# SRAM cell lifetime under unequal storage duty: limits and scaling

A static memory cell that stores 1 for a fraction $p$ of the time stresses one pull-up transistor for the fraction $p$ and the other for the fraction $1-p$. If the threshold of each pull-up shifts as $K(\text{duty}\times t)^n$ and the initial margin $M_0$ falls by $k$ times the larger shift, the cell lasts

$$t_L=\frac{1}{\max(p,1-p)}\left(\frac{M_0}{kK}\right)^{1/n}.\tag{1}$$

Balanced data ($p=1/2$) therefore give twice the life of static data ($p=0$ or $p=1$). The larger $K$ of burn-in at an elevated supply voltage shortens both lives by the same factor.

## Premises and conventions

The cell consists of two cross-coupled inverters with storage nodes $Q$ and $\bar Q$, and it stores 1 when $Q$ is high. Pull-up 1 connects $Q$ to the supply and is on while the cell stores 1. Pull-up 0 connects $\bar Q$ to the supply and is on while the cell stores 0. The results hold under five premises.

1. **Stress.** A pull-up is stressed while it is on. After a time $t$ the accumulated stress times are $s_1=pt$ and $s_0=(1-p)t$.
2. **Ageing.** At constant supply the magnitude of the threshold shift is $\Delta_i=Ks_i^n$, with $0<n<1$ and the same $K$ and $n$ for both pull-ups. The shift does not recover while the transistor is off.
3. **Margin.** The margin is $M=M_0-k\max(\Delta_1,\Delta_0)$, with a constant $k>0$. It is the noise margin in excess of the least that the cell needs, evaluated at the operating supply $V_u$. The cell has failed when $M$ reaches zero.
4. **Voltage.** At supply $V$ the ageing coefficient is $K=K_u\exp[\gamma(V-V_u)]$, with $\gamma>0$. The temperature is fixed and $n$ does not depend on $V$.
5. **History.** The rate at which a stressed pull-up ages is fixed by its present shift and the present supply.

The subscript $u$ marks operation and $b$ marks burn-in. The duty of the busier pull-up is $q=\max(p,1-p)$, which lies between 1/2 and 1. Because $K$ has the dimension of voltage times time to the power $-n$, we write $K_u=\Delta_r/t_r^n$, where $\Delta_r$ is the shift after a reference stress time $t_r$ at $V_u$.

All numbers belong to a model cell with these assumed parameters: $M_0$ = 30 mV, $k$ = 0.6, $n$ = 0.2, $\Delta_r$ = 5 mV at $t_r$ = 1 h, and $\gamma$ = 3 per volt. The cell operates at $V_u$ = 0.8 V. Burn-in lasts $t_b$ = 24 h at $V_b$ = 1.2 V. A year is 365.25 days.

## Dimensional analysis

The three dimensional quantities $t_L$, $M_0$ and $K$ involve two dimensions, voltage and time, so they form one dimensionless group, $Kt_L^n/M_0$. The pure number $k$ enters premises 2 and 3 through the product $kK$. The lifetime must then have the form

$$t_L=\tau f(p,n),\qquad \tau=\left(\frac{M_0}{kK}\right)^{1/n}.$$

The premises supply $f$. Since $s^n$ increases with $s$, the larger shift belongs to the pull-up with the larger stress time $qt$, and

$$\frac{M}{M_0}=1-\left(\frac{qt}{\tau}\right)^n.\tag{2}$$

Setting $M=0$ gives $t_L=\tau/q$, which is Eq. (1). The scale $\tau$ is the life under static data. The function $f=1/q$ does not contain $n$, because duty and time enter the ageing law as a product and only the larger shift enters the margin.

In operation the model cell has $\tau_u$ = 11.4 years. At the burn-in supply $K$ is larger by a factor of 3.32, and the scale drops to $\tau_b$ = 248 h.

## Storage duty

**Nearly balanced data.** With the imbalance $\delta=|2p-1|$ we have $q=(1+\delta)/2$, so

$$t_L=\frac{2\tau}{1+\delta}=2\tau\left(1-\delta+\delta^2-\dots\right).$$

The loss is of first order in the imbalance. The maximum at $p=1/2$ is a cusp, where the slope $dt_L/dp$ jumps from $+4\tau$ to $-4\tau$ as the two pull-ups exchange roles.

**Nearly static data.** With the minority fraction $\epsilon=1-q$,

$$t_L=\frac{\tau}{1-\epsilon}=\tau\left(1+\epsilon+\epsilon^2+\dots\right).$$

To first order, the relative gain in life equals the fraction of time spent in the other state.

**Crossover.** The life lies midway between its extremes when $1/q=3/2$, that is, at $q=2/3$. Data that favour one value by two to one have already lost half of the gain from balancing.

| $q$ | $t_L/\tau$ | Life at $V_u$ (years) | Life at $V_b$ (h) |
|---|---|---|---|
| 1/2 | 2 | 22.8 | 496 |
| 2/3 | 3/2 | 17.1 | 372 |
| 3/4 | 4/3 | 15.2 | 331 |
| 9/10 | 10/9 | 12.7 | 275 |
| 1 | 1 | 11.4 | 248 |

If the data are stored inverted for a fraction $\phi$ of the time, independently of their value, the duty becomes $p'=p(1-\phi)+(1-p)\phi$. Then $2p'-1=(2p-1)(1-2\phi)$, so inversion for half of the time balances a cell of any $p$.

At a fixed age, Eq. (2) shows that balancing multiplies the margin loss of static data by $2^{-n}$. In the model the doubled life thus corresponds to a reduction of the loss by 12.9 %.

## Switching period

To find the range of Eq. (1), let the data repeat with period $T$, with one block of 1 of length $pT$ and one block of 0 in each period. The difference $s_1-pt$ starts at zero, rises at the rate $1-p$ during a block of 1, and falls at the rate $p$ during a block of 0. It is periodic, and its magnitude is at most $p(1-p)T=q(1-q)T$. The difference $s_0-(1-p)t$ is its negative. Failure occurs when the larger stress time reaches $\tau$, so

$$\left|t_L-\frac{\tau}{q}\right|\le(1-q)\,T.$$

**Short period.** The relative correction to Eq. (1) is at most $q(1-q)T/\tau$, which cannot exceed $T/(4\tau)$. Equation (1) is the limit $T\ll\tau$.

**Long period.** Take balanced data, starting at the beginning of a block. The pull-up that is stressed first fails during its block number $N=\lceil 2\tau/T\rceil$, where the brackets mean rounding up. By then it has rested for $N-1$ blocks, so

$$t_L=\tau+(N-1)\frac{T}{2}.$$

For $T\ge2\tau$ the cell fails before it can benefit from the first flip, and $t_L=\tau$. The crossover $T=2\tau$ scales with the lifetime and is therefore shorter at the burn-in supply. A model cell held at $V_b$ with $T$ = 24 h lasts 488 h, against 496 h for rapid switching.

## Margin and ageing coefficient

Equation (1) is a pure power law in $M_0$, $k$ and $K$, with logarithmic sensitivities $1/n$, $-1/n$ and $-1/n$. Changing the margin to $M_0(1+x)$ multiplies the life by

$$(1+x)^{1/n}=1+\frac{x}{n}+\frac{1-n}{2n^2}x^2+\dots\tag{3}$$

The quadratic term is small against the linear one for $|x|\ll 2n/(1-n)$. For $x\gg1$ the factor is $x^{1/n}[1+1/(nx)+\dots]$.

A change of margin is worth as much as the whole gain from balancing when the factor equals 2, that is, at

$$x_2=2^n-1=n\ln2+\tfrac12(n\ln2)^2+\dots$$

The model has $x_2$ = 0.149. Of two cells whose initial margins differ by a factor greater than $1+x_2$, the stronger one lasts longer whatever data the two hold. Below that factor, the data can reverse the order. Likewise, an increase of $K$ by 14.9 % cancels the benefit of balanced data.

## Time exponent

Since the dimension of $K$ changes with $n$, a limit in $n$ requires a choice of what is held fixed. We hold $\Delta_r$ and $t_r$ fixed, so that

$$\tau_u=t_r\,e^{\Lambda/n},\qquad \Lambda=\ln\frac{M_0}{k\Delta_r}.$$

**Exponent near 1.** Ageing becomes linear in time. Expanding $1/n=1+(1-n)+\dots$ gives $\tau_u=t_re^{\Lambda}[1+\Lambda(1-n)+\dots]$.

**Exponent near 0.** At a fixed stress time $s$ the shift is $\Delta_r[1+n\ln(s/t_r)+\dots]$, which tends to a step of height $\Delta_r$ at the onset of stress. The lifetime diverges if the cell tolerates this step ($\Lambda>0$) and tends to zero if the step exceeds its tolerance ($\Lambda<0$).

**Crossover.** The sensitivity $\partial\ln\tau_u/\partial\ln n=-\Lambda/n$ has magnitude 1 at $n=|\Lambda|$. For smaller $n$, a relative error in the exponent is amplified in the lifetime. The model has $\Lambda$ = 2.30, which exceeds 1, so the whole range $0<n<1$ lies on the amplifying side. At the assumed exponent the sensitivity is −11.5. Changing $n$ to 1/4 gives $\tau_u$ = 1.14 years, and changing it to 1/6 gives 114 years. The ratio of balanced to static life is 2 in each case.

## Burn-in followed by operation

### Adding the two stresses

At constant supply $\Delta^{1/n}=K^{1/n}s$, so a stressed pull-up obeys

$$\frac{d\,\Delta^{1/n}}{ds}=K^{1/n}.$$

By premise 5 this rate equation also holds when the supply changes. The quantity that adds over successive stresses is therefore $\Delta^{1/n}$. One hour at $V_b$ counts as $A$ hours at $V_u$, with the acceleration factor

$$A=\left(\frac{K_b}{K_u}\right)^{1/n}=\exp\frac{V_b-V_u}{V_*},\qquad V_*=\frac{n}{\gamma}.$$

Burn-in adds two dimensionless parameters: its duty $p_b$ and its dose $b=At_b/\tau_u=t_b/\tau_b$. The model has $V_*$ = 66.7 mV, $A$ = 403 and $b$ = 0.0968.

With $t$ now counted from the end of burn-in, the two shifts satisfy

$$\left(\frac{k\Delta_1}{M_0}\right)^{1/n}=bp_b+\frac{pt}{\tau_u},\qquad \left(\frac{k\Delta_0}{M_0}\right)^{1/n}=b(1-p_b)+\frac{(1-p)t}{\tau_u}.\tag{4}$$

The cell fails when either expression reaches 1. It survives burn-in if $b\max(p_b,1-p_b)<1$, and its remaining life is then

$$t_L=\tau_u\min\left[\frac{1-bp_b}{p},\ \frac{1-b(1-p_b)}{1-p}\right].\tag{5}$$

An entry with a zero denominator counts as infinite. At $b=0$ this reduces to Eq. (1).

### Dose and burn-in pattern

The two expressions in Eq. (4) sum to $b+t/\tau_u$, and neither exceeds 1 before failure. Hence $t_L\le(2-b)\tau_u$ for every burn-in pattern. The bound is reached when both pull-ups fail together, at the operating duty

$$p^*=\frac{1-bp_b}{2-b}=\frac12-\frac{2p_b-1}{4}\,b+O(b^2).$$

Pull-up 1 limits the life for $p>p^*$ and pull-up 0 for $p<p^*$. The dose sets the height of the cusp, and an unbalanced pattern moves its position.

**Balanced burn-in** ($p_b=1/2$) leaves the cusp at $p=1/2$ and gives

$$t_L=\frac{\tau_u}{q}\left(1-\frac b2\right).\tag{6}$$

The factor of 2 between balanced and static operation survives for every $b<2$. The model cell then lasts 10.9 years with static data and 21.7 years with balanced data.

**Static burn-in** ($p_b=1$) gives three distinct lives in Eq. (5):

| Data in operation | $t_L/\tau_u$ | Model life (years) |
|---|---|---|
| Static, same value as in burn-in | $1-b$ | 10.3 |
| Balanced | $2(1-b)$ | 20.6 |
| Static, opposite value | $1$ | 11.4 |

The last two rows cross at $b=1/2$. Above this dose, static data of the opposite value outlast balanced data, because they load the pull-up that burn-in left unaged. As $b$ approaches 1, the best duty tends to zero as $p^*=(1-b)-(1-b)^2+\dots$. The model dose lies below the crossover, and its best duty after static burn-in is $p^*$ = 0.475.

### Burn-in voltage

From here on the burn-in is balanced. It consumes the whole life when $b=2$, which for a given duration occurs at the supply

$$V_c=V_u+V_*\ln\frac{2\tau_u}{t_b}.$$

By Eq. (6), the fraction of life retained is

$$r=1-\frac b2=1-e^{-w},\qquad w=\frac{V_c-V_b}{V_*}.$$

**Small overvoltage.** For $V_b-V_u\ll V_*$ the fraction lost is

$$1-r=\frac{t_b}{2\tau_u}\left[1+\frac{V_b-V_u}{V_*}+\dots\right],$$

whose leading term is the cost of ordinary balanced operation for the time $t_b$.

**Near the limit.** For $w\ll1$ we have $r=w-w^2/2+\dots$, so the remaining life vanishes linearly in $V_c-V_b$.

**Crossover.** Half of the life is retained at $V_b=V_c-V_*\ln2$. Here $b=1$, so a static burn-in at this supply would consume the whole life. In the model $V_c$ = 1.402 V and the crossover lies at 1.356 V. A tenfold longer burn-in lowers both by $V_*\ln10$ = 154 mV.

The remaining life $t_L$ from Eq. (5) is plotted against the burn-in supply for $t_b$ = 24 h and operation at $V_u$ = 0.8 V, with static burn-in shown for comparison. At low $V_b$ it stays close to 22.8 years for balanced data and 11.4 years for static data. It then falls steeply, keeping the factor of 2 within each pair of curves, and reaches zero at 1.356 V after static burn-in and at $V_c$ = 1.402 V after balanced burn-in.

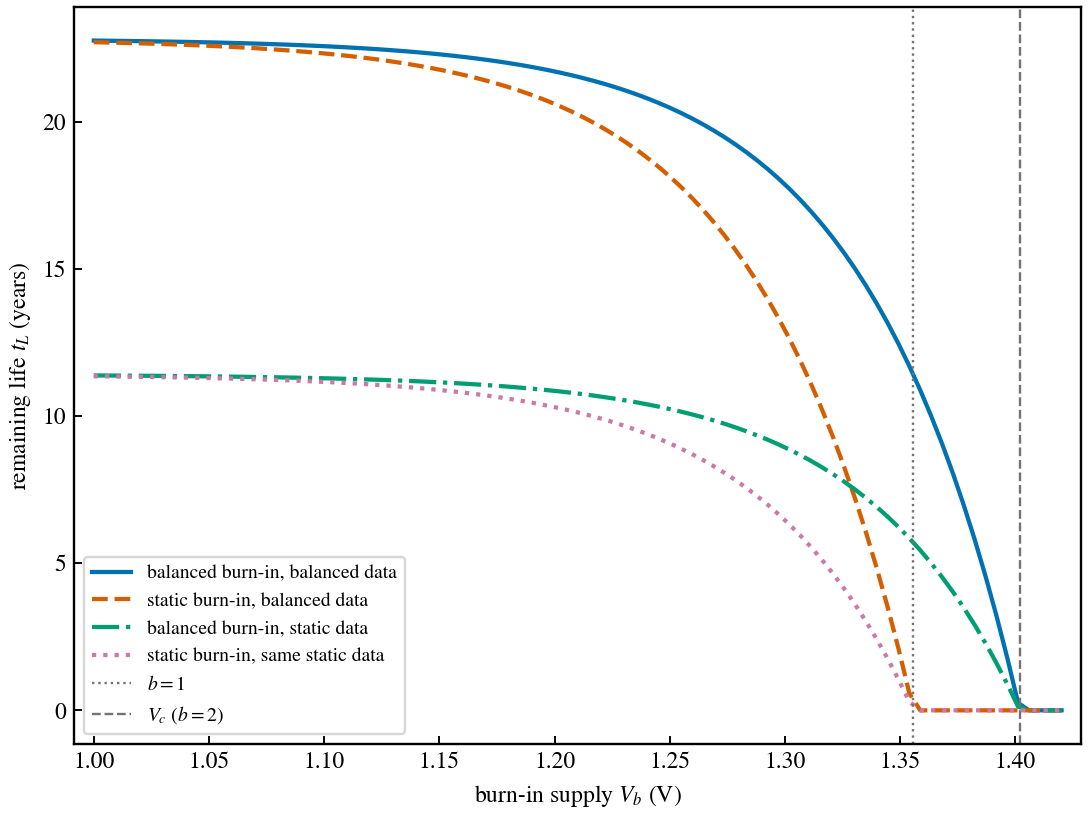

The table compares the two burn-in patterns at the fixed duration $t_b$, with balanced data in operation.

| $V_b$ (V) | $A$ | $b$ | Life after balanced burn-in (years) | Life after static burn-in (years) |
|---|---|---|---|---|
| 1.0 | 20.1 | 0.00482 | 22.8 | 22.7 |
| 1.1 | 90.0 | 0.0216 | 22.6 | 22.3 |
| 1.2 | 403 | 0.0968 | 21.7 | 20.6 |
| 1.3 | 1810 | 0.434 | 17.9 | 12.9 |

### Early and late operation

After balanced burn-in, Eq. (4) gives the fractional loss of margin as

$$\ell=1-\frac{M}{M_0}=\left(\frac b2\right)^n\left(1+\frac{t}{t_x}\right)^n,\qquad t_x=\frac{At_b}{2q}.$$

At $t=0$ the cell has spent the fraction $b/2$ of its life and the fraction $(b/2)^n$ of its margin. The second is the larger because $n<1$ and $b<2$. The model burn-in costs 4.84 % of the life and 54.6 % of the margin.

**Early operation.** For $t\ll t_x$,

$$\ell=\left(\frac b2\right)^n\left[1+n\frac{t}{t_x}-\frac{n(1-n)}{2}\frac{t^2}{t_x^2}+\dots\right].$$

The margin drifts linearly at first, whereas Eq. (2) gives a fresh cell an infinite initial slope.

**Late operation.** For $t\gg t_x$,

$$\ell=\left(\frac{qt}{\tau_u}\right)^n\left[1+n\frac{t_x}{t}+\dots\right].$$

The loss approaches that of a cell without burn-in, with a relative correction that decays as $1/t$.

**Crossover.** Equation (6) can be written $t_L=\tau_u/q-t_x$, so the crossover time $t_x$ is also the life that burn-in removes. The cell reaches $t_x$ before failing if $b<1$. In the model $t_x$ is 0.552 years for static data and 1.10 years for balanced data.

### Weak and strong cells

Consider a cell with initial margin $m$ in place of $M_0$ and the same ageing parameters. Balanced burn-in removes the margin

$$M_s=kK_b\left(\frac{t_b}{2}\right)^n,$$

which is 16.4 mV in the model. Cells with $m\le M_s$ fail during burn-in. For the others the total loss is $M_s(1+t/t_x)^n$, and equating it to $m$ gives

$$t_L=t_x\left[\left(\frac{m}{M_s}\right)^{1/n}-1\right].\tag{7}$$

**Weak survivors.** For $m=M_s(1+x)$ with small $x$, Eq. (3) gives

$$t_L=\frac{t_x\,x}{n}\left[1+\frac{1-n}{2n}x+\dots\right].$$

This tends to zero with $x$, so survival of burn-in by itself sets no positive lower bound on the remaining life.

**Strong cells.** Equation (7) equals the life without burn-in multiplied by $1-(M_s/m)^{1/n}$. For $m\gg M_s$ the relative cost of burn-in falls as $m^{-1/n}$.

**Crossover.** The cost is one half at $m=2^nM_s$, or 18.8 mV in the model.

A lower bound on life follows from the margin $G=m-M_s$ left after burn-in. Static data are the worst case in Eq. (7), so the cell lasts a required time $t_m$ at every duty if

$$G\ge M_s\left[\left(1+\frac{2t_m}{At_b}\right)^n-1\right].$$

For $t_m$ = 5 years the model requires 9.60 mV. The cell with initial margin $M_0$ retains 13.6 mV and meets the requirement.

## Weight of the smaller shift

To find how the factor of 2 depends on premise 3, let the smaller shift count with a weight $\kappa$ between 0 and 1:

$$M=M_0-k\left[\max(\Delta_1,\Delta_0)+\kappa\min(\Delta_1,\Delta_0)\right].$$

For a fresh cell at constant supply, setting $M=0$ gives

$$t_L=\frac{\tau}{\left[q^n+\kappa(1-q)^n\right]^{1/n}}.$$

The static life remains $\tau$, since one pull-up is then unaged. The ratio of balanced to static life becomes

$$\frac{2}{(1+\kappa)^{1/n}}=2\left(1-\frac{\kappa}{n}+\dots\right).$$

The factor of 2 thus requires $\kappa\ll n$. An assumed weight $\kappa$ = 0.1 reduces it to 1.24 in the model. The ratio falls to 1 at the crossover $\kappa=2^n-1$, which is 0.149 in the model. For larger weights static data outlast balanced data, and at $\kappa=1$ the ratio is $2^{1-1/n}$, or 0.0625.